Step-flow law for a vicinal silicon surface

Statement and conventions

A slow plane of a crystal is attacked on its flat terraces at a low rate, while the atoms at step edges are removed sideways. Let a surface be tilted by an angle θ from such a plane. Let R_t be the recession speed of the terraces along their own normal, and let v_s be the speed at which a step retreats into the upper terrace, measured parallel to the terraces and perpendicular to the step. Both speeds are positive. The etch rate R(θ) is the speed of the mean surface along its own inward normal. The step-flow law is

R(θ) = R_t cos θ + v_s |sin θ|, for |θ| < 90°.

Its premises are that all steps on a given surface descend in the same direction, and that R_t and v_s depend neither on the step spacing nor on the sign of θ.

The setting is a model of heavily donor-doped silicon exposed to Cl atoms. The surface is cut 4° from (111), which the model takes as the slow plane. Doping and Cl flux enter through two assumed event rates. For θ > 0 the surface descends toward [1 −1 0], and for θ < 0 toward [−1 1 0]. A mirror plane of the (111) surface exchanges these two directions. If the Cl flux has the same mirror symmetry, the steps on the two sides are equivalent and share one value of v_s.

General derivation

Take θ > 0, steps of height d, and a mean spacing L measured along the terraces. Then tan θ = d/L. Above a fixed point of the slow plane, steps pass with frequency v_s/L, and each passage lowers the surface by d. This contributes v_s d/L = v_s tan θ to the descent speed along the terrace normal. Terrace recession contributes R_t, so

V = R_t + v_s tan θ.

A plane of tilt θ that is shifted by V dt along the terrace normal moves by V dt cos θ along its own normal. Hence R = V cos θ = R_t cos θ + v_s sin θ. For θ < 0 the mirrored steps give the same expression with |θ| in place of θ.

A model with four columns

The smallest model used here has one step on a short periodic terrace. Its cross-section consists of columns of width a, built from blocks of height d. Columns are numbered uphill, and the pattern repeats after N columns with a rise of one block:

h(j+N) = h(j) + d.

The tilt therefore obeys tan θ = d/(Na). Every event in one period takes place in all periods at once. There are two kinds of event.

1. Step event, rate k. The block at the edge of the upper terrace is removed. The step moves uphill by one column, and one block per period is lost.

2. Layer event, rate w. The top block of every column is removed. The step keeps its column, and N blocks per period are lost. This event represents a pit that opens on the terrace and spreads through the whole layer in a time that the model sets to zero.

The state of the surface is the column j = 0, 1, …, N−1 at which the step stands, together with the number n of blocks removed per period since t = 0. The rates k and w do not depend on the state or on N.

The two speeds of the general law follow directly. A flat surface has no step and loses one layer per layer event, so R_t = wd. A step moves by a per step event, so v_s = ka.

Solution in closed form

Let P_j(n,t) be the probability that the step stands at column j and n blocks have been removed. Define the generating functions G_j(z,t) = Σ_n zⁿ P_j(n,t). For four columns the master equation becomes

dG_0/dt = kz G_3 + (wz⁴ − k − w) G_0
dG_1/dt = kz G_0 + (wz⁴ − k − w) G_1
dG_2/dt = kz G_1 + (wz⁴ − k − w) G_2
dG_3/dt = kz G_2 + (wz⁴ − k − w) G_3.

The factor z counts the block lost in a step event, and z⁴ counts the four blocks lost in a layer event. Adding the four equations gives a closed equation for G = G_0 + G_1 + G_2 + G_3. The same addition for N columns replaces z⁴ by z^N. With G = 1 at t = 0 the solution is

G(z,t) = exp{[k(z − 1) + w(z^N − 1)] t}.

The starting column of the step has dropped out. The first derivative at z = 1 gives the mean number of removed blocks,

⟨n⟩ = (k + Nw) t,

and the first two derivatives together give the variance,

⟨n²⟩ − ⟨n⟩² = (k + N²w) t.

Comparison with the general law

Each removed block takes away the cross-sectional area ad. The mean surface line of one period has length √(N²a² + d²). The normal etch rate is the mean area lost per time, divided by this length:

R = ad (k + Nw)/√(N²a² + d²).

Since cos θ = Na/√(N²a² + d²) and sin θ = d/√(N²a² + d²), the two terms become

R = wd cos θ + ka sin θ = R_t cos θ + v_s sin θ.

The model thus reproduces the law for every whole number N ≥ 1, including N = 1, where every column carries a step. The agreement concerns the mean rate and holds at all times.

Numbers for the miscut surface

Take an assumed block height d = 0.3 nm and an assumed number of N = 4 columns per terrace. The miscut then fixes the column width,

a = d/(N tan θ) = 1.07 nm.

Let the assumed rates be k = 4 s⁻¹ and w = 0.5 s⁻¹. They give

R_t = wd = 0.150 nm/s
v_s = ka = 4.29 nm/s.

The surface loses k + Nw = 6 blocks per second and period. Counting blocks gives R = 0.449 nm/s. In the general law the terrace term is 0.150 nm/s and the step term is 0.299 nm/s, with the sum 0.449 nm/s. These values belong to the model.

The share of the step term in the total rate is k/(k + Nw), here 66.7 percent. The two terms are equal when N = k/w = 8, or tan θ = R_t/v_s, which corresponds to a tilt of 2.00 degrees. At larger tilts the step term is the larger one.

The plot below shows the total rate and its two terms for tilts θ ≥ 0, with R_t = 0.150 nm/s and v_s = 4.29 nm/s held fixed. The terrace term stays nearly constant, while the step term grows from zero almost in proportion to the tilt and overtakes it at 2.00 degrees.

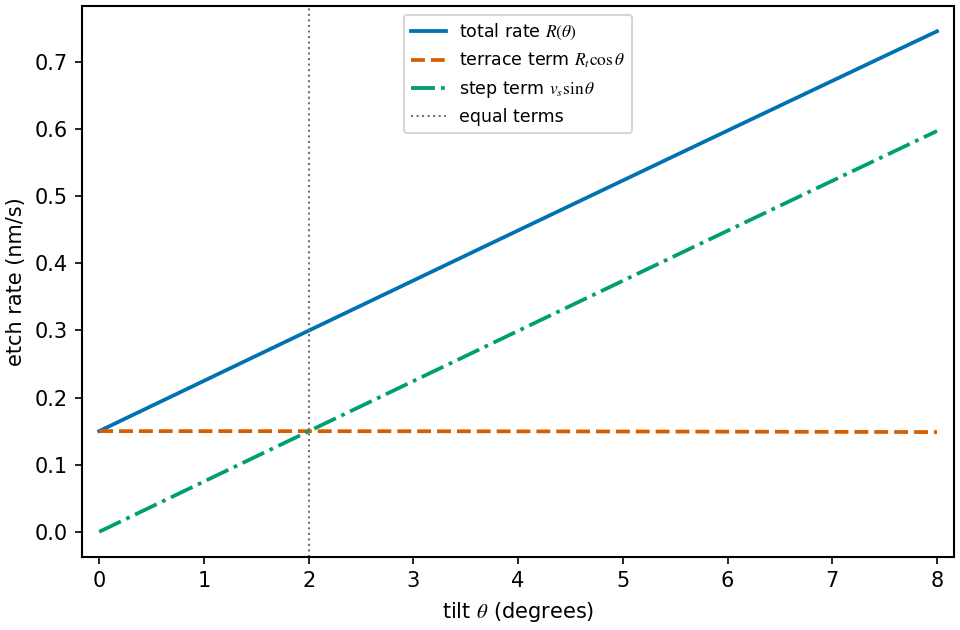

The variance gives the scatter of the etched depth. Each block lowers the mean height of a period by d/N, so the descent along the terrace normal has the mean (wd + kd/N)t and the standard deviation d√[(w + k/N²)t]. After 600 s these are 270 nm and 6.36 nm. The scatter refers to the model, whose periods move in lockstep.

The cusp

Keep a, d, k and w fixed and vary N. The tilts θ_N = arctan[d/(Na)] tend to zero as N grows. The chord slope from the slow plane to the tilt θ_N is

S_N = [R(θ_N) − R_t]/θ_N,

with θ_N in radians. The table gives R from the block count.

N | θ_N (degrees) | R (nm/s) | S_N (nm/s)
1 | 15.6 | 1.30 | 4.22
2 | 7.96 | 0.743 | 4.27
4 | 4 | 0.449 | 4.28
8 | 2.00 | 0.300 | 4.29

For N → ∞ the chord slope tends to ka = v_s, which is 4.29 nm/s here. On the other side R has the same values while θ changes sign, so the slope tends to −v_s. The derivative jumps by 2v_s at θ = 0, and the slow plane is a cusp of R(θ).

That this cusp is a minimum follows from the identity

R(θ) − R_t = 2 sin(θ/2) [v_s cos(θ/2) − R_t sin(θ/2)], for θ > 0.

The right-hand side is positive as long as tan(θ/2) < v_s/R_t. This condition holds in a neighbourhood of θ = 0 for any positive v_s. If v_s > R_t, as with the numbers above, it holds for all tilts below 90°, because tan(θ/2) is then less than 1.

Inequivalent steps

The directions [1 1 −2] and [−1 −1 2] are not exchanged by any symmetry operation of the (111) surface. Tilts toward them may therefore have two different step speeds, v₊ for θ > 0 and v₋ for θ < 0. The derivation applies to each side separately and gives the slopes +v₊ and −v₋. The slow plane remains a cusped minimum when both speeds are positive, and the derivative jumps by v₊ + v₋.

When steps hinder the terrace attack

The model also shows what the premise of a constant R_t does. Suppose that pits cannot start on g columns beside each step, and that the layer rate is proportional to the number of remaining columns. For N ≥ g it becomes w(1 − g/N). The mean descent speed is then

V = wd(1 − g/N) + kd/N = wd + (k − gw) a tan θ,

and the normal rate is

R = wd cos θ + (k − gw) a sin θ.

The angular form is unchanged, but the slope at the cusp is (k − gw)a instead of ka. For an assumed g = 1 the slope falls from 4.29 to 3.75 nm/s. The slow plane is a minimum if k > gw and a cusped maximum if k < gw. The slope of R(θ) at the cusp, taken from the side θ > 0, thus equals the step speed when the terrace recession does not change with the step density.

Worked example: step speed from two etch rates

Division of the law by cos θ gives

R/cos θ = R_t + v_s |tan θ|,

a straight line in |tan θ| with intercept R_t and slope v_s. Two surfaces of different tilt determine both speeds. Let made-up readings be 0.2 nm/s on the slow plane and 0.6 nm/s at 4°. The first reading is R_t. The second gives

v_s = (R − R_t cos θ)/sin θ = 5.74 nm/s.

Under the premises of the law, a surface tilted by 2° then etches at 0.400 nm/s. An equal tilt toward the opposite, equivalent side gives the same rate.